\section*{Void expansion in vacuum reflow: limits and scaling}

\section{Premises and pressure balance}

\begin{itemize}
\item An isolated spherical void in molten solder is in mechanical equilibrium before and after the ambient pressure is lowered from $p_0$ to $p_1$, with $0\le p_1\le p_0$. Pressures are absolute. The radius goes from $r_0$ to $r_1$.
\item The gas is ideal. Its amount $n$ and temperature $T$ are fixed: nothing dissolves, evaporates or escapes.
\item The surface tension $\gamma$ is constant.
\item The liquid is at ambient pressure. Hydrostatic and joint-curvature pressures are left out until Section~\ref{sec:offset}.
\end{itemize}

By the Young--Laplace law the gas pressure at ambient pressure $p$ is $p_g=p+2\gamma/r$. Insert this in $p_g\,(4\pi/3)r^3=nRT$, with $R$ the gas constant:
\begin{equation}\label{eq:inv}
r^2\left(1+\frac{pr}{2\gamma}\right)=\frac{3nRT}{8\pi\gamma}\equiv r_v^2 .
\end{equation}
The left side rises monotonically from zero without bound, so each $p\ge0$ has one radius. That radius is stable, since there $d(p_g-2\gamma/r)/dr=-(3p+4\gamma/r)/r<0$ at fixed $n$ and $T$.

The constant $r_v$ is the radius at $p=0$. Evaluating it in the initial state gives the radius after the ambient pressure is removed:
\begin{equation}\label{eq:vac}
r_v=r_0\sqrt{1+\frac{p_0r_0}{2\gamma}} .
\end{equation}
It is finite because the gas pressure falls as $r^{-3}$ and the capillary pressure as $r^{-1}$.

\section{Dimensional analysis}

The initial state fixes $nRT$. There remain five quantities, $r_1,r_0,p_0,p_1,\gamma$, built from two independent dimensions, length and pressure. Hence there are three groups. With the lengths $\ell_0=2\gamma/p_0$ and $\ell_1=2\gamma/p_1$, take
\begin{equation}
x=\frac{r_1}{r_0},\qquad \Lambda=\frac{r_0}{\ell_0}=\frac{p_0r_0}{2\gamma},\qquad \varepsilon=\frac{p_1}{p_0}.
\end{equation}
$\Lambda$ is the initial ratio of ambient to capillary pressure. Equation~\eqref{eq:inv}, written for both states, becomes
\begin{equation}\label{eq:cubic}
\varepsilon\Lambda x^3+x^2=1+\Lambda .
\end{equation}
For $0<\varepsilon<1$ this gives $\Lambda=(x^2-1)/(1-\varepsilon x^3)$. Thus $x$ rises monotonically from $1$ to $\varepsilon^{-1/3}$ as $\Lambda$ goes from $0$ to $\infty$: larger voids grow by a larger factor.

\section{Full vacuum: the size parameter}

At $\varepsilon=0$ the growth factor is $x_v=\sqrt{1+\Lambda}$. The binomial series gives
\begin{equation}\label{eq:xv}
x_v=\begin{cases}
1+\dfrac{\Lambda}{2}-\dfrac{\Lambda^2}{8}+\dots, & \Lambda\ll1,\\[2ex]
\Lambda^{1/2}\left(1+\dfrac{1}{2\Lambda}+\dots\right), & \Lambda\gg1.
\end{cases}
\end{equation}
A small void is held by capillarity from the start and gains $r_v-r_0\simeq r_0^2/(2\ell_0)$. A large void reaches $r_v\simeq r_0^{3/2}\ell_0^{-1/2}$, and its volume grows by the factor $\Lambda^{3/2}$.

The leading terms, $1$ and $\Lambda^{1/2}$, cross at $\Lambda=1$, that is at $r_0=\ell_0$, where $x_v=\sqrt2$. The local exponents are
\begin{equation}
\frac{\partial\ln r_v}{\partial\ln r_0}=1+\sigma,\qquad
\frac{\partial\ln r_v}{\partial\ln p_0}=-\frac{\partial\ln r_v}{\partial\ln\gamma}=\sigma,\qquad
\sigma=\frac{\Lambda}{2(1+\Lambda)} .
\end{equation}
The exponent $\sigma$ runs from $0$ to $1/2$ and is halfway at the crossover.

\section{Residual pressure}

Put $r_1=r_vY$ in \eqref{eq:inv}. The two parameters collapse into one:
\begin{equation}\label{eq:Y}
\delta Y^3+Y^2=1,\qquad \delta=\frac{r_v}{\ell_1}=\varepsilon\Lambda\sqrt{1+\Lambda}.
\end{equation}
Let $Y(\delta)$ denote the positive root. The condition for using \eqref{eq:vac} at finite $p_1$ is $\delta\ll1$: the residual pressure must be small against the final capillary pressure $2\gamma/r_v$.

\paragraph{Small $\delta$.} Iterate $Y=(1+\delta Y)^{-1/2}$ from $Y=1$:
\begin{equation}\label{eq:Ysmall}
Y=1-\frac{\delta}{2}+\frac{5\delta^2}{8}+O(\delta^3).
\end{equation}

\paragraph{Large $\delta$.} Set $Y=\delta^{-1/3}z$ and $\eta=\delta^{-2/3}$, so that $z^3+\eta z^2=1$. The trial series $z=1+c_1\eta+c_2\eta^2$ requires $3c_1+1=0$ and $3c_2+3c_1^2+2c_1=0$. Hence
\begin{equation}\label{eq:Ylarge}
Y=\delta^{-1/3}\left(1-\frac{\delta^{-2/3}}{3}+\frac{\delta^{-4/3}}{9}+\dots\right).
\end{equation}
In dimensional form the first two terms are
\begin{equation}
r_1\simeq r_0\left(\frac{p_0+2\gamma/r_0}{p_1}\right)^{1/3}-\frac{\ell_1}{3}.
\end{equation}
This is Boyle's law for expansion to the pressure $p_1$, less a capillary shift that is independent of $r_0$.

\paragraph{Crossover.} The leading terms, $1$ and $\delta^{-1/3}$, meet at $\delta=1$, where $Y$ is 0.755. The corresponding size parameter obeys $\Lambda_*^3+\Lambda_*^2=\varepsilon^{-2}$. This is \eqref{eq:Y} with $Y$ replaced by $\varepsilon\Lambda_*$ and $\delta$ by $1/\varepsilon$, so for $\varepsilon\ll1$
\begin{equation}\label{eq:star}
\Lambda_*=\frac{Y(1/\varepsilon)}{\varepsilon}=\varepsilon^{-2/3}-\frac13+O(\varepsilon^{2/3}).
\end{equation}

\paragraph{Three size regimes.} For $\varepsilon\ll1$ the crossovers $\Lambda=1$ and $\Lambda=\Lambda_*$ are well separated:
\begin{equation}\label{eq:regimes}
x\simeq\begin{cases}
1+\dfrac{(1-\varepsilon)\Lambda}{2}, & \Lambda\ll1,\\[2ex]
\Lambda^{1/2}\left(1+\dfrac{1}{2\Lambda}-\dfrac{\varepsilon\Lambda^{3/2}}{2}\right), & 1\ll\Lambda\ll\Lambda_*,\\[2ex]
\varepsilon^{-1/3}\left(1-\dfrac{\varepsilon^{-2/3}-1}{3\Lambda}\right), & \Lambda\gg\Lambda_*.
\end{cases}
\end{equation}
The first line linearises \eqref{eq:cubic} about $x=1$. The second is the product of \eqref{eq:xv} and \eqref{eq:Ysmall}. The third is one iteration of $\varepsilon x^3=1+(1-x^2)/\Lambda$. At fixed pressures $r_1$ therefore scales in turn as $r_0$, $r_0^{3/2}$ and $r_0$. The limits $\gamma\to\infty$ and $\gamma\to0$ are the first and third lines.

Up to what void size does a residual pressure act as a full vacuum? The figure compares the root $x$ of \eqref{eq:cubic} at fixed $\varepsilon$ of 0.02 with the growth factor $\sqrt{1+\Lambda}$ at $p_1=0$. The curves nearly coincide up to $\Lambda\approx1$ but have clearly parted at $\Lambda_*$, here 13.2, beyond which the vacuum curve keeps rising as $\Lambda^{1/2}$ while the other levels off toward the Boyle limit $\varepsilon^{-1/3}$ of 3.68.

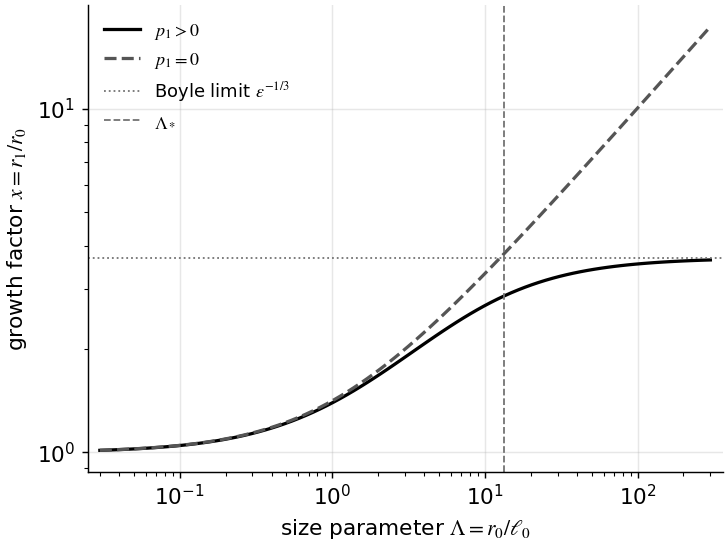

\paragraph{Weak pumping.} For $1-\varepsilon\ll1$, linearise \eqref{eq:cubic} about $x=\varepsilon=1$:
\begin{equation}
x-1\simeq\frac{\Lambda}{3\Lambda+2}\,(1-\varepsilon).
\end{equation}
The coefficient goes from $\Lambda/2$ for small voids to the Boyle value $1/3$ for large ones.

\section{The gap of the joint}

Let $h$ be the final height of the solder layer between board and package. It adds the group $H=h/(2\ell_0)=p_0h/(4\gamma)$. A sphere fits if $r_1\le h/2$.

Let $r_c$ be the initial radius that ends at $r_1=h/2$. Apply \eqref{eq:inv} to the final state to find its vacuum radius $r_{vc}$, then solve for the radius at $p_0$:
\begin{equation}\label{eq:rc}
r_{vc}=\frac h2\sqrt{1+\frac{p_1h}{4\gamma}},\qquad r_c=r_{vc}\,Y\!\left(\frac{r_{vc}}{\ell_0}\right).
\end{equation}
For $r_0>r_c$ no spherical equilibrium fits in the gap. At $p_1=0$, $r_c=(h/2)Y(H)$, and \eqref{eq:Ysmall} and \eqref{eq:Ylarge} give
\begin{equation}\label{eq:rclim}
r_c\simeq\begin{cases}
\dfrac h2\left(1-\dfrac H2\right), & H\ll1,\\[2ex]
\left(\dfrac{\ell_0h^2}{4}\right)^{1/3}-\dfrac{\ell_0}{3}, & H\gg1.
\end{cases}
\end{equation}
The crossover lies at $h=2\ell_0$.

The gap also limits the effect of residual pressure. Since $\delta Y=r_1/\ell_1$, each void that fits obeys
\begin{equation}\label{eq:bound}
\frac{r_1}{r_v}=\left(1+\frac{r_1}{\ell_1}\right)^{-1/2}\ge\left(1+\frac{p_1h}{4\gamma}\right)^{-1/2}.
\end{equation}
For these voids, $p_1\ll4\gamma/h$ acts as a full vacuum.

\section{Size of the omitted pressures}\label{sec:offset}

Let the liquid pressure at the void exceed ambient by $s_0$ before pumping and by $s_1$ after, with $p_1=0$. Equation~\eqref{eq:inv} gives $r_1^2+s_1r_1^3/(2\gamma)=r_v^2+s_0r_0^3/(2\gamma)$. To first order in $s_0$ and $s_1$,
\begin{equation}\label{eq:offset}
\frac{r_1-r_v}{r_v}=\frac{r_v}{4\gamma}\left(\frac{s_0}{x_v^3}-s_1\right).
\end{equation}

Take a package of mass $m$ floating on a fully wetted square pad of side $a$, with no other support. The excess pressure under it carries the weight $mg$ and the downward pull of the meniscus, which lies between $0$ and $4a\gamma$. Depth in a melt of density $\rho$ adds at most $\rho gh$. Hence
\begin{equation}
0\le s_0,\,s_1\le s_{\max}=\frac{mg}{a^2}+\frac{4\gamma}{a}+\rho gh .
\end{equation}
For $r_v\le h/2$ the first-order shift \eqref{eq:offset} is then at most $s_{\max}h/(8\gamma)$ in magnitude.

\section{Numbers for a Sn--Pb thermal pad}

The model of the pad under a leadless package has these assumed parameters: surface tension 0.5~N/m, density 8000~kg/m$^3$, gap 80~$\mu$m, pad side 4~mm and package mass 70~mg. All results below are the model's. The chamber is pumped from 100~kPa to 2~kPa, and $g$ is 9.81~m/s$^2$.

The lengths $\ell_0$ and $\ell_1$ are 10~$\mu$m and 500~$\mu$m. In the table $r_v$ comes from \eqref{eq:vac} and $r_1$ from the root of \eqref{eq:Y}. The last two columns compare the shortfall $1-Y$ with its leading term.

\begin{center}
\begin{tabular}{cccccc}
\hline
$r_0$ ($\mu$m) & $\Lambda$ & $r_v$ ($\mu$m) & $r_1$ ($\mu$m) & $1-Y$ (\%) & $\delta/2$ (\%)\\
\hline
2 & 0.200 & 2.19 & 2.19 & 0.218 & 0.219\\
5 & 0.500 & 6.12 & 6.09 & 0.603 & 0.612\\
10 & 1 & 14.1 & 13.9 & 1.37 & 1.41\\
20 & 2 & 34.6 & 33.5 & 3.19 & 3.46\\
\hline
\end{tabular}
\end{center}

\begin{itemize}
\item \emph{Gap.} $H$ is 4. In full vacuum $r_c$ is 22.3~$\mu$m, against 21.9~$\mu$m from the large-$H$ form of \eqref{eq:rclim}. At the residual pressure it is 22.9~$\mu$m. All tabulated voids fit.
\item \emph{Crossovers.} The first, $r_0=\ell_0$, lies below $r_c$. The second, from \eqref{eq:star}, has $\Lambda_*$ equal to 13.2 and an initial radius of 132~$\mu$m, which exceeds $h/2$. Spherical voids in this joint therefore do not reach the third regime of \eqref{eq:regimes}.
\item \emph{Volume.} The largest void that fits grows in volume by the factor 5.32, against the Boyle limit $1/\varepsilon$ of 50.
\item \emph{Pumping.} The scale $4\gamma/h$ is 25~kPa. By \eqref{eq:bound}, each void that fits reaches at least 96.2\,\% of its vacuum radius.
\item \emph{Omitted pressures.} Weight, meniscus and depth contribute 42.9~Pa, 500~Pa and 6.28~Pa to $s_{\max}$. To first order they shift the vacuum radius of a void with $r_v\le h/2$ by at most 1.1\,\%.
\end{itemize}